**Claim:** *A particle can leave a uniform electrostatic field undisturbed outside itself only if the field inside is undisturbed too.*

The test case is an exact quasi-static solution for a spherical void ($\varepsilon_r=1$) in a concentric solid shell ($\varepsilon_r=4$), each filling half of the particle's volume. The axis shown runs through the centre along the applied field $E_0$.

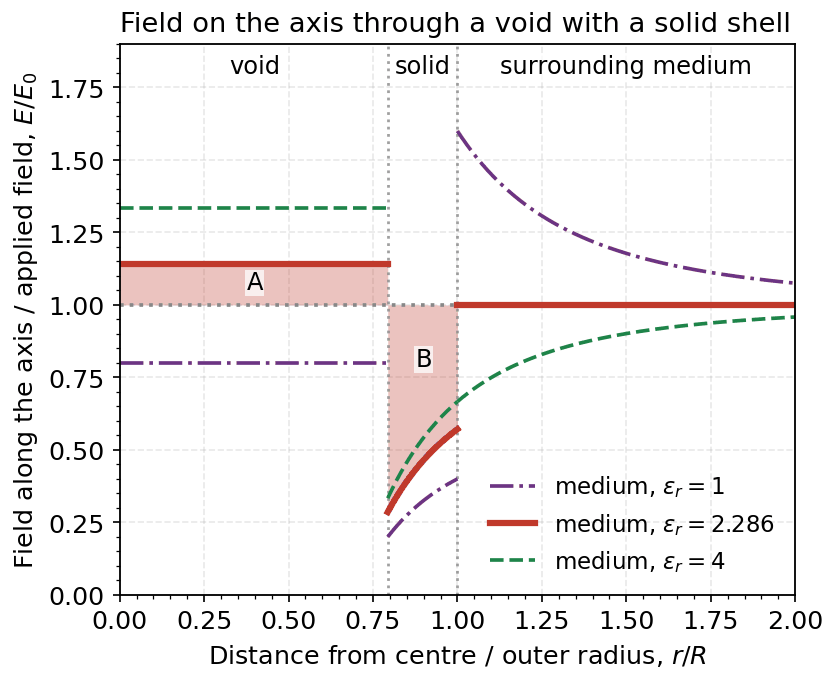

The red line refutes the claim. Beyond $r/R=1$ it lies at the applied field, yet inside the particle it never does.

The shaded areas show how this is possible. Area under a field curve is potential difference, so A is the extra potential drop across the void and B the drop missing in the solid. A measures about $0.14\times0.79\approx0.11$. B is about a quarter as wide and, on average, about four times as deep, so the two cancel. The surface at $r=R$ therefore has the potential it would have had with no particle there. Since the potential varies as $\cos\theta$ over the whole surface, agreement on the axis is agreement everywhere, and no external dipole remains.

Flux continuity then selects the medium. Read the red curve just inside $r/R=1$ and multiply by 4: the product is the permittivity that the surroundings must have, and it matches the red legend entry.

The outer dipole vanishes, then, because two polarizations cancel. Relative to this medium the void is under-polarized and the solid over-polarized, with equal and opposite total moments. The purple and green curves show the balance broken in either direction. Just outside the surface, one rises above the applied field and the other falls below it, because the particle as a whole is more polarizable than the first medium and less polarizable than the second.

What survives of the claim concerns an average: in the red case, the volume-mean field inside the particle is exactly $E_0$.